\section*{Transverse mesh error in the conductance of an atomistic contact}

I want the relative error made when the conductance of a crystalline contact is computed from a finite mesh of transverse wavevectors, for a transmission with one Gaussian peak at the zone centre. With $s$ the width of the peak, $d$ the mesh spacing and
\begin{equation}
q=\exp\!\left(-\frac{2\pi^2s^2}{d^2}\right),
\label{eq:q}
\end{equation}
I shall find that the centred mesh with an odd number of points per axis overestimates the conductance, and that the relative error tends to $4q$ when $q$ is small and the peak lies far enough inside the zone. Both conditions get a quantitative form below.

\subsection*{1. Premises and conventions}

\textbf{Transport.} The interface is periodic in its plane, so the transverse wavevector $\mathbf k=(k_x,k_y)$ is conserved modulo a reciprocal vector of the interface lattice. Transport is coherent and elastic, the bias is small, the temperature is zero, and the two spin directions contribute equally. I write $T(\mathbf k)$ for the transmission at the Fermi energy, summed over incoming and outgoing channels of one spin. Wavevectors are in radians per length. Periodic boundary conditions on a large area $A$ give $A/(2\pi)^2$ allowed wavevectors per unit area of $\mathbf k$ space, so the Landauer formula reads
\begin{equation}
g\equiv\frac{G}{A}=\frac{2e^2}{h}\int_{\rm zone}\frac{d^2k}{(2\pi)^2}\,T(\mathbf k).
\label{eq:landauer}
\end{equation}

\textbf{Peak.} The interface zone is a square of side $b$, with $|k_x|,|k_y|\le b/2$. Inside it
\begin{equation}
T(\mathbf k)=T_0\exp\!\left(-\frac{k_x^2+k_y^2}{2s^2}\right),\qquad b>2s.
\label{eq:peak}
\end{equation}
Here $s$ is the standard deviation of the peak along each axis. The condition $b>2s$ places the zone edge beyond the inflection point of the Gaussian, which I need in section 5.

\textbf{Mesh.} I take $N\times N$ points with $N=2M+1$ odd, spacing $d=b/N$, and positions $(md,nd)$ with $m,n=-M,\dots,M$. The peak centre is then a mesh point, and the outermost points lie $d/2$ inside the zone edge. All points carry the same weight. Since the $N^2$ weights must add up to the zone area $b^2$, each weight is $d^2$, and the mesh conductance per area is
\begin{equation}
g_d=\frac{2e^2}{h}\,\frac{d^2}{(2\pi)^2}\sum_{m,n=-M}^{M}T(md,nd).
\label{eq:mesh}
\end{equation}

The quantity I am after is $\delta_b=g_d/g-1$. A positive $\delta_b$ means that the mesh overestimates the conductance.

\subsection*{2. Reduction to one dimension}

The Gaussian in \eqref{eq:peak} is a product of a function of $k_x$ and the same function of $k_y$. The square zone and the square mesh are products as well. With $f(k)=e^{-k^2/(2s^2)}$ the double integral and the double sum therefore factorise, and the prefactors $2e^2/h$, $T_0$ and $(2\pi)^{-2}$ cancel in the ratio:
\begin{equation}
1+\delta_b=\left[\frac{d\sum_{m=-M}^{M}f(md)}{\int_{-b/2}^{b/2}f(k)\,dk}\right]^2 .
\label{eq:ratio}
\end{equation}
The height $T_0$ has dropped out, so the relative error depends on lengths in $\mathbf k$ space alone.

I first extend both the sum and the integral to the whole line and call the resulting error $\delta$. The cut at the zone edge comes back in section 5. The full integral is $\int_{-\infty}^{\infty}f\,dk=\sqrt{2\pi}\,s$, so
\begin{equation}
1+\delta=\theta^2,\qquad
\theta=\frac{d}{\sqrt{2\pi}\,s}\sum_{m=-\infty}^{\infty}e^{-m^2d^2/(2s^2)} .
\label{eq:theta}
\end{equation}
For a fine mesh this series has many terms of similar size, and its small distance from 1 is hidden. I need a form in which the integral appears as a separate term.

\subsection*{3. Fourier transform of the peak}

Let
\begin{equation}
J(X)=\int_{-\infty}^{\infty}f(k)\,e^{-ikX}dk=\int_{-\infty}^{\infty}f(k)\cos(kX)\,dk ,
\end{equation}
where the sine part vanishes because $f$ is even. The Gaussian decay allows differentiation under the integral sign. Using $-k f(k)=s^2f'(k)$ and one integration by parts, whose boundary terms vanish, I get
\begin{equation}
J'(X)=s^2\int_{-\infty}^{\infty}f'(k)\sin(kX)\,dk=-s^2X\,J(X).
\end{equation}
With $J(0)=\sqrt{2\pi}\,s$ this first-order equation has the solution
\begin{equation}
J(X)=\sqrt{2\pi}\,s\,e^{-s^2X^2/2}.
\label{eq:J}
\end{equation}

\subsection*{4. Poisson summation and the size of the error}

I allow the mesh to be displaced by a fraction $\varphi$ of its spacing, since the displaced case costs no extra work and settles the sign of the error later. Define
\begin{equation}
F(\kappa)=\sum_{m=-\infty}^{\infty}f(\kappa+md),\qquad \kappa=\varphi d .
\end{equation}
The series and all its term-by-term derivatives converge uniformly on $0\le\kappa\le d$, because $f$ and its derivatives decay as a Gaussian times a polynomial. Hence $F$ is smooth. A shift of $\kappa$ by $d$ relabels the terms, so $F$ has period $d$ and equals its Fourier series $\sum_p c_p e^{2\pi ip\kappa/d}$. For the coefficients I exchange sum and integral, which uniform convergence permits, and join the intervals of length $d$ into the whole line:
\begin{align}
c_p&=\frac1d\int_0^d\sum_m f(\kappa+md)\,e^{-2\pi ip\kappa/d}\,d\kappa\nonumber\\
&=\frac1d\int_{-\infty}^{\infty}f(k)\,e^{-2\pi ipk/d}\,dk=\frac1d\,J\!\left(\frac{2\pi p}{d}\right).
\end{align}
The second line uses $e^{2\pi ipm}=1$. Inserting \eqref{eq:J} gives $c_p=(\sqrt{2\pi}\,s/d)\,q^{p^2}$ with the $q$ of \eqref{eq:q}. The terms $p$ and $-p$ combine to a cosine, so
\begin{equation}
\Theta(\varphi)\equiv\frac{d\,F(\varphi d)}{\sqrt{2\pi}\,s}=1+2\sum_{p=1}^{\infty}q^{p^2}\cos(2\pi p\varphi).
\label{eq:Theta}
\end{equation}
The 1 is the exact integral, and every other term is mesh error. For the mesh through the peak centre $\varphi=0$, and
\begin{equation}
\theta=\Theta(0)=1+2q+2q^4+2q^9+\cdots .
\label{eq:series}
\end{equation}
Squaring, I find
\begin{equation}
\delta=\theta^2-1=4q+4q^2+4q^4+8q^5+\cdots .
\label{eq:delta}
\end{equation}

The factor 4 has a simple count behind it. In two dimensions the error terms are labelled by integer pairs $(p_1,p_2)\ne(0,0)$ and have the size $q^{p_1^2+p_2^2}$. The four pairs $(\pm1,0)$ and $(0,\pm1)$ share the lowest exponent.

To know how far $4q$ is from $\delta$, I bound the remainder. All terms in \eqref{eq:series} are positive, so $\theta>1+2q$ and $\delta>4q$. For the other side I use $p^2\ge1+3(p-1)$, which holds for every integer $p\ge1$ because the difference is $(p-1)(p-2)$. The sum is then dominated by a geometric series, $\theta\le1+2q/(1-q^3)$, and
\begin{equation}
4q<\delta<\frac{4q}{1-q^3}+\frac{4q^2}{(1-q^3)^2}.
\label{eq:bounds}
\end{equation}
The upper bound is strict because the two series differ from $p=3$ on. Dividing by $4q$ shows that $\delta/(4q)\to1$ as $q\to0$, with a relative correction whose leading term is $q$ itself.

\subsection*{5. Restoring the zone edge}

The sum and the integral in \eqref{eq:ratio} stop at the zone edge. Let
\begin{equation}
\varepsilon=\operatorname{erfc}\!\left(\frac{b}{2\sqrt2\,s}\right)
\end{equation}
be the fraction of the one-dimensional Gaussian integral that lies beyond $\pm b/2$. The integral over the zone is then $\sqrt{2\pi}\,s\,(1-\varepsilon)$.

For the sum I need the weight of the missing points $|m|\ge M+1$. Since $b/2=(M+\tfrac12)d$, the cells of width $d$ centred on the missing points on the right cover the interval from $b/2$ to infinity without gap or overlap. The second derivative
\begin{equation}
f''(k)=\frac{k^2-s^2}{s^4}\,f(k)
\end{equation}
is positive for $k>s$, and the premise $b>2s$ puts all these cells there. A convex function lies above its tangent at the cell centre, and the linear part of the tangent integrates to zero over the cell, so
\begin{equation}
d\,f(md)<\int_{(m-1/2)d}^{(m+1/2)d}f(k)\,dk,\qquad m\ge M+1 .
\end{equation}
Adding the cells on both sides, I find that the missing part of the sum is positive and smaller than $\sqrt{2\pi}\,s\,\varepsilon$. The bracket in \eqref{eq:ratio} therefore lies between $(\theta-\varepsilon)/(1-\varepsilon)$ and $\theta/(1-\varepsilon)$. Because $\theta>1$, the lower of these exceeds $\theta$:
\begin{equation}
\frac{\theta-\varepsilon}{1-\varepsilon}-\theta=\frac{\varepsilon(\theta-1)}{1-\varepsilon}>0 .
\end{equation}
Squaring gives the result for the actual zone,
\begin{equation}
\delta<\delta_b<\frac{1+\delta}{(1-\varepsilon)^2}-1 .
\label{eq:zone}
\end{equation}

Two things follow. First, $\delta_b>\delta>4q>0$, so under the stated premises the centred odd mesh overestimates the conductance for every $N$. Second, the zone edge adds less than $(1+\delta)\left[(1-\varepsilon)^{-2}-1\right]$, which is $2\varepsilon$ to lowest order in $\varepsilon$ and $q$. So the phrase ``well inside the zone'' has a definite meaning here: $\varepsilon$ must be small compared with $q$. With $q\to0$ and $\varepsilon/q\to0$,
\begin{equation}
\boxed{\;\frac{g_d-g}{g}\simeq4\exp\!\left(-\frac{2\pi^2s^2}{d^2}\right)\;}
\label{eq:result}
\end{equation}
in the sense that the ratio of the two sides tends to 1.

\subsection*{6. Displaced meshes}

For a mesh displaced by $(\varphi_xd,\varphi_yd)$ I keep the whole plane, without the zone cut. The sum factorises again, and \eqref{eq:Theta} gives
\begin{align}
1+\delta(\varphi_x,\varphi_y)&=\Theta(\varphi_x)\,\Theta(\varphi_y),\nonumber\\
\delta(\varphi_x,\varphi_y)&=2q\left[\cos2\pi\varphi_x+\cos2\pi\varphi_y\right]+O(q^2).
\label{eq:offset}
\end{align}
The centred mesh has the largest positive error at leading order. Displacement by half a spacing along both axes reverses the sign and gives $-4q$. Displacement by half a spacing along one axis alone cancels the leading term. The average of $\Theta(\varphi_x)\Theta(\varphi_y)$ over all displacements is 1, since every cosine averages to zero.

The sign reversal suggests a check of \eqref{eq:delta}. I average the centred mesh with the mesh displaced by half a spacing along both axes. At $\varphi=\tfrac12$ each cosine is $(-1)^p$, so
\begin{equation}
\frac{\Theta(0)^2+\Theta(\tfrac12)^2}{2}=\sum_{p_1,p_2}\frac{1+(-1)^{p_1+p_2}}{2}\,q^{p_1^2+p_2^2}.
\end{equation}
Pairs with an odd sum drop out. The remaining pairs can be written as $p_1=u+v$, $p_2=u-v$ with integers $u,v$, each pair once, and $p_1^2+p_2^2=2(u^2+v^2)$. The average is therefore $\theta^2$ with $q$ replaced by $q^2$, and its error starts with $4q^2$.

Geometry gives the same answer. The two meshes together form a square mesh, turned by $45^\circ$, with spacing $d/\sqrt2$. The Gaussian peak is isotropic, so the turn has no effect on the whole-plane sum, and \eqref{eq:q} with $d^2$ halved turns $q$ into $q^2$.

\subsection*{7. Choosing the spacing}

The exponent can be read in real space. A mesh of spacing $d$ contains the wavevectors compatible with a transverse period $L=2\pi/d=N(2\pi/b)$, that is, with $N$ interface cells along each axis. In terms of $L$,
\begin{equation}
q=e^{-s^2L^2/2}.
\end{equation}
The error is thus the Fourier transform of the transmission peak, relative to its value at the origin, summed over the nonzero vectors of the lattice of period $L$. A narrow peak has a wide transform and needs a large $L$.

Replacing $N$ by $3N$ keeps it odd and divides $d$ by 3. The exponent grows ninefold, so the leading error goes from $4q$ to $4q^9$, provided $\varepsilon$ is small compared with $q^9$.

For a tolerance $\tau<4$ on the relative error, the condition $4q=\tau$ gives
\begin{equation}
d_\tau=\pi s\sqrt{\frac{2}{\ln(4/\tau)}} .
\label{eq:dtau}
\end{equation}
Because $\delta_b>4q$ and $q$ increases with $d$, a spacing below $d_\tau$ is necessary for $\delta_b\le\tau$. A particular mesh is sure to meet the tolerance if the upper bound in \eqref{eq:zone}, with $\delta$ from \eqref{eq:series}, does not exceed $\tau$.

\subsection*{8. Effect on the contact resistivity}

I define the specific contact resistivity as $\rho_c=1/g$, from the two-terminal conductance of \eqref{eq:landauer} without subtraction of any lead contribution. The zone integral of the peak gives
\begin{equation}
g=\frac{2e^2}{h}\,\frac{T_0s^2}{2\pi}\,(1-\varepsilon)^2 .
\label{eq:g}
\end{equation}
With $\rho_d=1/g_d$ the resistivity error is
\begin{equation}
\frac{\rho_d-\rho_c}{\rho_c}=\frac{1}{1+\delta_b}-1=-\frac{\delta_b}{1+\delta_b}.
\label{eq:rho}
\end{equation}
An overestimated conductance is an underestimated resistivity, and the two relative errors agree in magnitude to first order.

\subsection*{9. Illustration: a model CoSi$_2$/n-Si (100) contact}

I treat a model contact of the CoSi$_2$ on n-Si (100) kind, with one zone-centre peak of given width $s=$ 0.5 nm$^{-1}$. The zone side $b=$ 16 nm$^{-1}$ and the peak height $T_0=$ 0.1 are assumed parameters, so the numbers below belong to the model.

I choose $N=$ 15. The spacing is $d=b/N=$ 1.07 nm$^{-1}$, and \eqref{eq:q} gives $q=$ 0.0131. The fraction beyond the zone edge is $\varepsilon=$ 1.28 × 10⁻⁵⁷, far below $q$, so the condition of section 5 is met.

The leading formula \eqref{eq:result} predicts an overestimate of 5.23 \%. The series \eqref{eq:series}, squared, gives 5.30 \%. Direct summation over the mesh, divided by the numerical zone integral, gives 5.30 \%. The leading formula is lower than the full series by a fraction 0.0129 of the latter.

For the absolute values, \eqref{eq:g} gives $g=$ 3.08 × 10⁷ S\,cm$^{-2}$, while the mesh sum \eqref{eq:mesh} gives $g_d=$ 3.25 × 10⁷ S\,cm$^{-2}$. The corresponding resistivities are $\rho_c=$ 3.24 × 10⁻⁸ $\Omega$\,cm$^2$ and $\rho_d=$ 3.08 × 10⁻⁸ $\Omega$\,cm$^2$. The mesh underestimates the resistivity by 5.03 \%, in accord with \eqref{eq:rho}.

Finally I ask for a relative error below $\tau=$ 0.001. Equation \eqref{eq:dtau} requires a spacing below 0.771 nm$^{-1}$, hence $N$ above 20.7. The next odd number is 21, and its full error is 8.13 × 10⁻⁴, within the tolerance. The preceding odd number, 19, gives 0.00380 and misses it. For this model peak, 21 points along each axis are therefore the smallest centred odd mesh that meets the chosen tolerance.

The choice of spacing by \eqref{eq:dtau} amounts to finding where the leading error $4q$ crosses the tolerance $\tau=$ 0.001, and the figure shows this crossing at $d_\tau=$ 0.771 nm$^{-1}$. It plots $4q$ and the full whole-plane error $\delta$ of the centred mesh against $d$, with the peak width fixed at $s=$ 0.5 nm$^{-1}$. Both errors fall steeply as the mesh is refined and the curves merge, while on coarse meshes the full error rises visibly above $4q$.

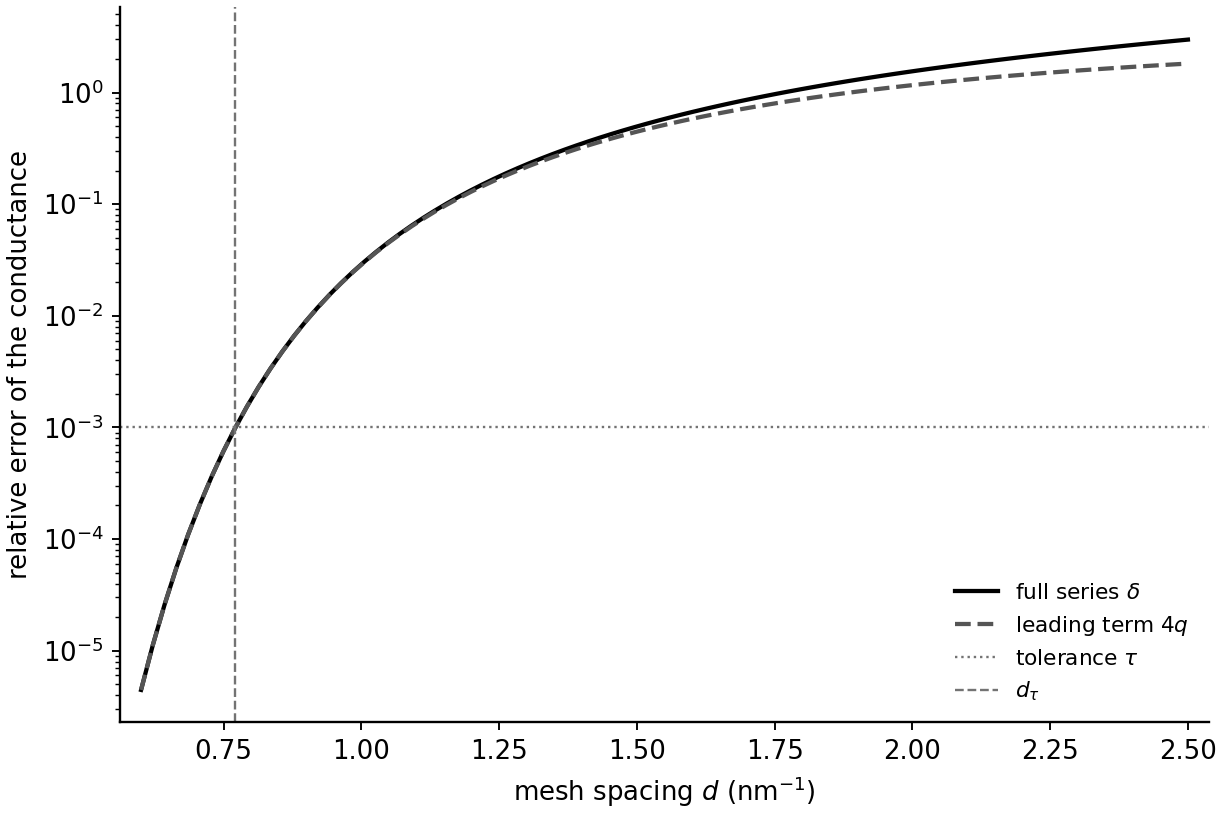

